Diffraction elastic constants of a niobium film: what moves the sin²ψ line?

The question

A niobium film carries an equal biaxial tensile stress σf = 500 MPa, with no stress along its normal. Diffraction gives the lattice strain ε = (d − d₀)/d₀ along the scattering vector, which is tilted by ψ from the film normal. Here d is the spacing of the {hkl} planes and d₀ its stress-free value.

Start from the 110 reflection and the Hill model. At fixed σf, how does the plot of ε against sin²ψ respond to a change of reflection, of grain-interaction model, of a shear modulus, of the bulk modulus, or of the sign of the anisotropy?

We take the film to be a linearly elastic, single-phase polycrystal with randomly oriented grains. The mean stress is uniform over the probed depth, and the measured strain is the volume average over the diffracting grains. Tension counts positive.

The crystal

A cubic crystal has a bulk modulus B = (c₁₁ + 2c₁₂)/3 and two shear moduli, C′ = (c₁₁ − c₁₂)/2 and c₄₄. With engineering shear strains, inverting the stiffness matrix gives the compliances: s₁₁ + 2s₁₂ = 1/(3B), s₁₁ − s₁₂ = 1/(2C′) and s₄₄ = 1/c₄₄. The anisotropy is measured by

s₀ = s₁₁ − s₁₂ − s₄₄/2 = 1/(2C′) − 1/(2c₄₄).

For body-centred cubic Nb at room temperature, the compiled values (Blaschke) are c₁₁ = 246.5 GPa, c₁₂ = 134.5 GPa and c₄₄ = 28.73 GPa. They give B = 171.8 GPa and C′ = 56 GPa. Since c₄₄ is smaller than C′, s₀ is negative: s₀ = −8.47 TPa⁻¹.

The three models

The diffraction elastic constants S₁ and S₂/2 are defined by

ε = S₁ tr σ + X σₙ, with X ≡ S₂/2, (1)

where σ is the mean stress tensor and σₙ its normal component along the scattering vector.

Reuss model: every grain carries the same stress. In the cube axes the plane normal is n = (h, k, l)/√(h² + k² + l²), and Hooke's law gives the strain along it:

ε = s₁₂ tr σ + (s₄₄/2) σₙ + s₀ Σ nᵢ² σᵢᵢ.

The diffracting grains differ by rotations about n. Averaging over these rotations leaves the stress σₙ along n and (tr σ − σₙ)/2 in each transverse direction. Define

Γ = (h²k² + k²l² + l²h²)/(h² + k² + l²)²,

which runs from 0 for h00 to 1/3 for hhh. Because Σ nᵢ⁴ = 1 − 2Γ, the sum Σ nᵢ² σᵢᵢ averages to (1 − 3Γ) σₙ + Γ tr σ. Comparison with (1) gives

S₁ = s₁₂ + s₀Γ,
X_R = s₁₁ − s₁₂ − 3s₀Γ = (1 − 3Γ)/(2C′) + 3Γ/(2c₄₄). (2)

A reflection thus mixes the two shear compliances with weights 1 − 3Γ and 3Γ. Over all directions Γ averages to 1/5, so Γ = 1/5 gives the macroscopic Reuss value, with weights 2/5 and 3/5. For Nb it is 14.01 TPa⁻¹.

Voigt model: every grain has the same strain. The stiffness tensor has the same cubic form as the compliance tensor, so the weights 2/5 and 3/5 now apply to the moduli. The aggregate has shear modulus G = (2C′ + 3c₄₄)/5 and bulk modulus B. Every reflection sees the common strain, so isotropic elasticity gives, for all hkl,

S₁ = 1/(9B) − 1/(6G),
X_V = 1/(2G) = 5/[2(c₁₁ − c₁₂ + 3c₄₄)]. (3)

For Nb, X_V = 12.61 TPa⁻¹.

Hill model: each constant is the arithmetic mean of its Reuss and Voigt values, so X_H = (X_R + X_V)/2.

Both (2) and (3) satisfy 3S₁ + X = 1/(3B), and so does their mean. In the film, tr σ = 2σf and σₙ = σf sin²ψ, which turns (1) into

ε = σf [2/(9B) + X (sin²ψ − 2/3)]. (4)

The line has slope Xσf. A change of X at fixed B turns it about a pivot at sin²ψ = 2/3, where the strain is 2σf/(9B) = 6.47 × 10⁻⁴. The starting slope is 0.00697.

Change 1: another reflection

Reasoning. From (2), a change ΔΓ shifts X_H by −(3/2)s₀ΔΓ. With negative s₀, a larger Γ puts more weight on the softer modulus c₄₄ and steepens the line. Going from 110 to 200 should lower X_H by 3|s₀|/8. Going to 222 should raise it by one third of that amount. The 211 reflection shares Γ = 1/4 with 110 and should give the same line.

Calculation. X is in TPa⁻¹, and the last column compares the Hill slope with that of 110.

hkl | Γ | X_R | X_H | slope change
200 | 0 | 8.93 | 10.77 | -22.8 %
310 | 0.09 | 11.22 | 11.92 | -14.6 %
110, 211 | 1/4 | 15.28 | 13.95 | 0
222 | 1/3 | 17.40 | 15.01 | +7.6 %

Within the Hill model, dividing a 200 slope by the 110 constant would return 386 MPa instead of 500 MPa.

Where along the sin²ψ line does the choice of reflection matter most? The plot shows ε from (4) for the listed reflections of Nb in the Hill model, all at σf = 500 MPa. The lines steepen from 200 to 222 and cross at the pivot sin²ψ = 2/3, where every reflection gives a strain of 0.0647 %, so they lie farthest apart at ψ = 0.

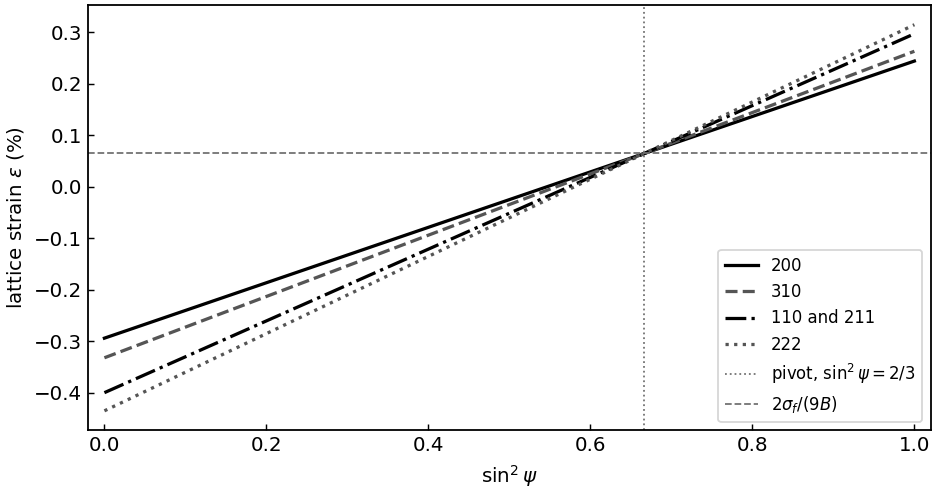

Change 2: another grain-interaction model

Reasoning. Subtracting (3) from (2) gives

X_R − X_V = −3s₀(Γ − Γ*), with Γ* = c₄₄/(2C′ + 3c₄₄).

For Nb, Γ* = 0.145. Replacing Hill by Reuss adds half of this difference to X, and replacing it by Voigt subtracts half. Reuss should therefore steepen the 110 line, which has Γ above Γ*, and flatten the 200 and 310 lines. Of the listed reflections, 310 lies nearest to Γ* and should respond least.

Calculation. With Reuss, the slope changes by +9.6 % for 110, by -17.1 % for 200 and by -5.9 % for 310. Voigt gives the same amounts with opposite signs.

Change 3: a stiffer shear modulus

The altered moduli from here on are assumed and define model crystals. Raise c₄₄ or C′ by an assumed fraction δ = 0.1, holding the other shear modulus and B fixed.

Reasoning. X_H falls when either modulus rises, so the line flattens. Differentiating (2) and (3) gives

w = −∂ln X_H/∂ln c₄₄ = [3Γ/(2c₄₄) + 3Γ* X_V]/(2X_H).

Scaling both shear moduli by one factor divides X_H by that factor, so the corresponding sensitivity to C′ is 1 − w. To first order, the relative slope change is −wδ for c₄₄ and −(1 − w)δ for C′.

For 110, w = 0.664, so c₄₄ matters more. For 200, the Reuss term contains no c₄₄ and w = 0.255, so C′ matters more. X_H is convex in each modulus, so the full drops should be smaller than these estimates.

Calculation. Inserting the raised moduli in (2) and (3) gives these changes of the Hill slope.

raised | hkl | first order | full
c₄₄ | 110 | -6.6 % | -6.1 %
c₄₄ | 200 | -2.5 % | -2.4 %
C′ | 110 | -3.4 % | -3.1 %
C′ | 200 | -7.5 % | -6.9 %

Change 4: a larger bulk modulus

Reasoning. Raise B by the same fraction δ at fixed C′ and c₄₄. B appears in neither X_R nor X_V, so the slope and the stress inferred from it stay the same. By (4), the whole line moves down by δ/(1 + δ) times the pivot strain. Its zero crossing ψ₀ obeys

sin²ψ₀ = (2/3)[1 − 1/(3BX)]

and should move to a larger tilt.

Calculation. The strain shifts by −5.88 × 10⁻⁵ at every tilt. For 110 in the Hill model, ψ₀ moves from 49.3° to 49.7°.

Change 5: reversing the anisotropy

Reasoning. From (2), X_H(222) − X_H(200) = −s₀/2. Raising c₄₄ at fixed C′ closes this gap at c₄₄ = C′, where s₀ = 0 and all models and reflections give X = 1/(2C′). Beyond that point s₀ is positive, and 200 should give the steeper line. At an assumed c₄₄ = 2C′, s₀ = 1/(4C′) and the gap is −1/(8C′).

Calculation. For Nb the gap is +4.24 TPa⁻¹, and the 222 slope is 1.39 times the 200 slope. At c₄₄ = C′ both reflections have X = 8.93 TPa⁻¹. At c₄₄ = 2C′ the gap is −2.23 TPa⁻¹ and the slope ratio is 0.692. Within the Hill model, the sign of s₀ can therefore be read from which of the two lines is steeper, without knowing the size of the stress.